QUESTION

A photoacid generator of the oxime sulfonate type absorbs a photon in a resist solvent, and its N–O bond breaks:

R₂C=N–O–SO₂R′ → R₂C=N• + •O–SO₂R′

The iminyl radical and the sulfonyloxy radical are both neutral. They start at a separation r₀ and diffuse. If they meet they may recombine, which restores the generator. Until then the sulfonyloxy radical may take a hydrogen atom from a solvent molecule HL, which forms the sulfonic acid:

R′SO₃• + HL → R′SO₃H + L•

(a) Set up the equations for the pair.
(b) Remove the time from them.
(c) Find the probability P_rec that the pair recombines.
(d) Find the probability that it yields acid, the mean life of the pair and the quantum yield of acid.
(e) Interpret the two factors of P_rec and confirm one of them by a calculation in time.
(f) Discuss the dependence on the capture rate and on the diffusion coefficient.
(g) Evaluate the result for a model pair.

PREMISES AND CONVENTIONS

1. The solvent is a uniform, isotropic, unbounded continuum. No force acts between the fragments beyond contact, and they diffuse independently. The relative diffusion coefficient D is therefore the sum of their two diffusion coefficients.

2. The fragments count as spheres that touch at the centre-to-centre distance s. The initial separation satisfies r₀ > s, and all directions of the initial separation are equally likely. The value at r₀ = s is the limit from above.

3. p(r,t) is the probability density per unit volume of the relative position for a pair that still exists at time t. The probability of a separation between r and r + dr is 4πr²p(r,t)dr.

4. At contact the pair recombines at the rate k_a p(s,t), with a constant k_a > 0 that has the dimension volume per time. The same k_a holds at every contact, and no separate spin variable enters. Every recombination restores the generator.

5. Capture has the constant first-order rate k_s > 0, whatever the separation. Each capture forms one acid molecule and ends the chance of recombination.

6. The pair has no other loss, and it meets no fragments of other pairs.

Abbreviations: q = √(k_s/D), an inverse length; d = r₀ − s, the initial gap; k_D = 4πDs, a volume per time.

SOLUTION

(a) Equations for the pair

The outward diffusive flow through a sphere of radius r is −4πr²D ∂p/∂r. The probability in a thin shell changes by the difference between the flows through its two faces and by capture. Division by the shell volume 4πr²dr gives, for r > s,

∂p/∂t = (D/r²) ∂/∂r(r² ∂p/∂r) − k_s p.   (1)

At r = s the inward flow must equal the rate of recombination:

4πs²D ∂p/∂r = k_a p at r = s.   (2)

The pair starts on the sphere of radius r₀ with total probability one:

p(r,0) = δ(r − r₀)/(4πr₀²).   (3)

Let S(t) = ∫ₛ^∞ 4πr²p dr be the probability that the pair still exists. Integration of (1) over the volume, with (2) at the inner boundary and no flow at infinity, gives

dS/dt = −k_a p(s,t) − k_s S.   (4)

The first term on the right is the rate of recombination and the second is the rate of acid formation. Since the first term is not positive, S(t) ≤ exp(−k_s t).

(b) Removal of the time

The recombination probability is the time integral of the recombination rate:

P_rec = k_a ∫₀^∞ p(s,t) dt = k_a G(s), with G(r) = ∫₀^∞ p(r,t) dt.   (5)

So G at contact is what must be found. To obtain its equation, integrate (1) over all times. The left side becomes p(r,∞) − p(r,0).

The term p(r,∞) is zero, for the following reason. Write p = f exp(−k_s t). Then f obeys (1) without the capture term, and it obeys (2) unchanged. At an interior maximum of f diffusion gives ∂f/∂t ≤ 0. A positive maximum cannot lie at r = s, because (2) makes ∂f/∂r positive there. Hence the largest value of f does not grow after any chosen time t > 0, and the factor exp(−k_s t) takes p to zero.

With (3) the integrated equation is

(D/r²) d/dr(r² dG/dr) − k_s G = −δ(r − r₀)/(4πr₀²),   (6)

and (2) becomes

4πs²D G′(s) = k_a G(s).   (7)

(c) Recombination probability

Put u(r) = rG(r). Then (1/r²) d/dr(r² dG/dr) = u″/r. Multiplication of (6) by r/D gives

u″ − q²u = −δ(r − r₀)/(4πr₀D).   (8)

For the boundary condition use G′(s) = u′(s)/s − u(s)/s². Insertion into (7) gives

4πD[s u′(s) − u(s)] = k_a u(s)/s,

and therefore

u′(s) = h u(s), with h = 1/s + k_a/(4πDs²).   (9)

Away from r₀ equation (8) is u″ = q²u. Its solutions are combinations of exp(qr) and exp(−qr).

Inner region, s ≤ r ≤ r₀. The combination that satisfies (9) is

u = C[cosh q(r − s) + (h/q) sinh q(r − s)],   (10)

because it has u(s) = C and u′(s) = hC.

Outer region, r ≥ r₀. From S(t) ≤ exp(−k_s t) it follows that ∫ₛ^∞ 4πr²G dr ≤ 1/k_s. A growing exponential would make this integral diverge, so

u = B exp[−q(r − r₀)].   (11)

Two conditions at r₀ fix B and C. First, u is continuous:

B = C[cosh qd + (h/q) sinh qd].   (12)

Second, integration of (8) across r₀ gives the jump of the slope:

u′(r₀+) − u′(r₀−) = −1/(4πr₀D).

The slope outside is −qB, and the slope inside is C[q sinh qd + h cosh qd]. With (12) the jump condition reads

C[q cosh qd + h sinh qd + q sinh qd + h cosh qd] = 1/(4πr₀D).

The bracket equals (q + h)(cosh qd + sinh qd) = (q + h) exp(qd). Hence

C = exp(−qd)/[4πr₀D(q + h)].   (13)

Since G(s) = u(s)/s = C/s, equation (5) gives

P_rec = k_a exp(−qd)/[4πr₀Ds(q + h)].

The definition of h in (9) gives 4πDs²(q + h) = k_a + 4πDs(1 + qs). Multiplying numerator and denominator by s/r₀ in the form that uses this identity yields

P_rec = (s/r₀) · k_a exp[−q(r₀ − s)] / [k_a + 4πDs(1 + qs)], q = √(k_s/D).   (14)

This is the required result. Both k_a and 4πDs are volumes per time and qs is a pure number, so P_rec is dimensionless.

(d) Acid, mean life and quantum yield

The probability of acid formation is the time integral of the capture rate:

P_acid = k_s ∫₀^∞ S dt = k_s ∫ₛ^∞ 4πr²G dr.

Integrate (4) from t = 0 to infinity. S falls from one to zero, so −1 = −P_rec − P_acid, and

P_acid = 1 − P_rec.   (15)

Every pair thus ends either as restored generator or as acid.

The mean life of the pair is T = ∫₀^∞ S dt. The definition of P_acid gives

T = P_acid/k_s = (1 − P_rec)/k_s.   (16)

Recombination shortens the mean life below 1/k_s, because it removes some pairs before capture.

Let φ be the number of radical pairs formed per absorbed photon, and let these pairs be the sole source of acid. Then the quantum yield of acid is

Φ_acid = φ(1 − P_rec).   (17)

If each absorption that forms no pair leaves the generator unchanged, Φ_acid is also the net number of generator molecules consumed per absorbed photon. The number φP_rec is broken and restored.

If the initial separations have a normalised distribution g(r₀), the linearity of (1) and (2) in p allows an average over independent starts. The recombination probability is then ∫ g(r₀) P_rec(r₀) dr₀.

(e) The two factors and a calculation in time

Write (14) as P_rec = F A, with

F = (s/r₀) exp(−qd),
A = k_a/[k_a + k_D(1 + qs)].   (18)

In the limit k_a → ∞ the first contact leads to recombination, A tends to one and P_rec tends to F. So F is the probability that the fragments touch before capture. This probability does not depend on k_a, since no recombination can occur before the first contact.

In the limit r₀ → s the factor F tends to one and P_rec tends to A. So A is the probability that a pair now at contact recombines, either at once or after later separations and returns. Diffusion keeps no memory of the earlier path, and the rate of capture is constant. The two probabilities therefore multiply.

F can be confirmed without equation (8). For k_a → ∞ condition (2) becomes p(s,t) = 0. Put rp = w exp(−k_s t). Then (1) becomes ∂w/∂t = D ∂²w/∂r², with w = 0 at r = s. A source at r₀ and a negative image at 2s − r₀ satisfy this condition:

w = {exp[−(r − r₀)²/(4Dt)] − exp[−(r + r₀ − 2s)²/(4Dt)]} / [4πr₀√(4πDt)].   (19)

As t → 0 the first term supplies the source demanded by (3), and the image lies outside the region r > s. Because w(s) = 0, the slope of p at contact is w′(s) exp(−k_s t)/s. Both terms of (19) contribute equally to w′(s), and the inward flow at contact is

J(t) = (s/r₀) · d/[t√(4πDt)] · exp[−d²/(4Dt) − k_s t].   (20)

The probability of contact before capture is ∫₀^∞ J dt. Substitute t = 1/v², so that t^(−3/2)dt = −2dv:

∫₀^∞ J dt = (s/r₀) · d/√(πD) · I(a,b),

I(a,b) = ∫₀^∞ exp(−a²v² − b²/v²) dv, a = d/(2√D), b = √k_s.

To evaluate I, differentiate it with respect to b. This gives −2b ∫₀^∞ v⁻² exp(−a²v² − b²/v²) dv. The substitution v = b/(ay) exchanges the two terms of the exponent and turns the expression into −2aI. Hence ∂I/∂b = −2aI. With the Gaussian value I(a,0) = √π/(2a) the solution is

I(a,b) = [√π/(2a)] exp(−2ab).

Here √π/(2a) = √(πD)/d and 2ab = d√(k_s/D) = qd. The prefactors cancel to leave (s/r₀) exp(−qd), which is F.

(f) Dependence on capture and diffusion

Capture rate. As k_s rises at fixed D, q rises. Then exp(−qd) falls, and the denominator of A grows. Both factors of P_rec decrease, so faster capture gives more acid.

In the limit k_s → 0 from above,

P_rec → P₀ = (s/r₀) k_a/(k_a + k_D).   (21)

The acid probability tends to 1 − P₀ and not to zero. A pair that separates for good has unlimited time for capture, however small the positive rate is.

For the first correction take the logarithm of (14) and differentiate with respect to q at q = 0:

d ln P_rec/dq = −[d + s k_D/(k_a + k_D)].

Therefore, to first order in q,

P_rec ≈ P₀{1 − √(k_s/D) [r₀ − s + s k_D/(k_a + k_D)]}.   (22)

The first decrease is proportional to the square root of k_s. The slope of P_rec against k_s is thus infinite and negative at k_s → 0.

Diffusion coefficient. Keep k_a, k_s, s and r₀ > s fixed.

As D → 0, qd grows without bound and F tends to zero: capture occurs before the fragments can meet. As D → ∞, F tends to s/r₀, but k_D grows without bound and A tends to zero: the fragments part before they react. P_rec is positive and continuous between these limits. It therefore has a maximum at some finite D, and the acid yield has a minimum there. A slower solvent can raise or lower the acid yield, according to the side of this maximum on which the pair lies.

(g) Numerical illustration

Take a model iminyl and sulfonyloxy pair in a model resist solvent. All parameters here are assumed:

contact distance s = 0.6 nm
initial separation r₀ = 0.9 nm
relative diffusion coefficient D = 2 × 10⁻⁹ m²/s
contact rate constant k_a = 3 × 10⁻¹⁷ m³/s
capture rate k_s = 10⁹ s⁻¹
pairs per absorbed photon φ = 0.5

Step 1. The inverse length is q = √(k_s/D) = 0.707 nm⁻¹. It gives qs = 0.424 and q(r₀ − s) = 0.212.

Step 2. The probability of contact before capture is
F = (s/r₀) exp[−q(r₀ − s)] = 0.539.

Step 3. The diffusive constant is k_D = 4πDs = 1.51 × 10⁻¹⁷ m³/s. The probability of recombination from contact is
A = k_a/[k_a + k_D(1 + qs)] = 0.583.

Step 4. The product is
P_rec = F A = 0.314.

Step 5. The acid probability is
P_acid = 1 − P_rec = 0.686.
Direct integration of k_s·4πr²G over the inner and outer regions, with (10) to (13), gives 0.686, in agreement with (15).

Step 6. The mean life of the pair is T = P_acid/k_s = 0.686 ns, and the quantum yield of acid is Φ_acid = φP_acid = 0.343.

For comparison, the limit k_s → 0 of the same model gives P₀ = 0.444 and an acid probability of 0.556. Capture at the assumed rate thus lowers the recombination probability by 0.129 and raises the acid probability by the same amount.

The relative diffusion coefficient D is varied in the plot of F, A and their product P_rec, with s = 0.6 nm, r₀ = 0.9 nm, k_a = 3 × 10⁻¹⁷ m³/s and k_s = 10⁹ s⁻¹ held fixed. F rises with D while A falls, so P_rec passes through a maximum. The model pair lies on the fast side of this maximum, where a slightly slower solvent gives more recombination and less acid.

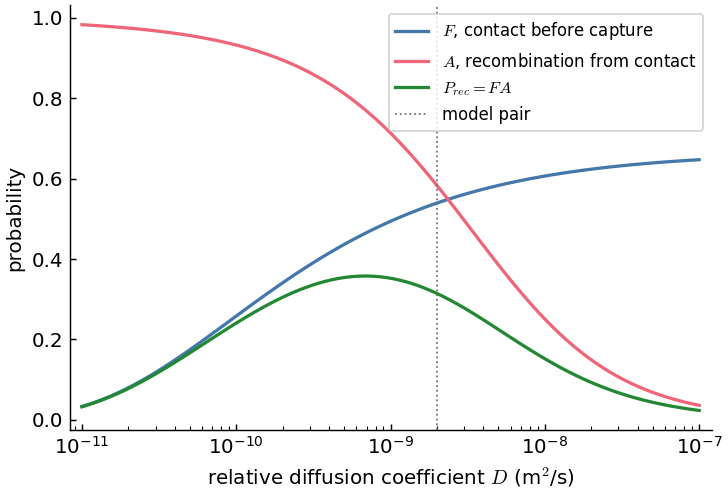

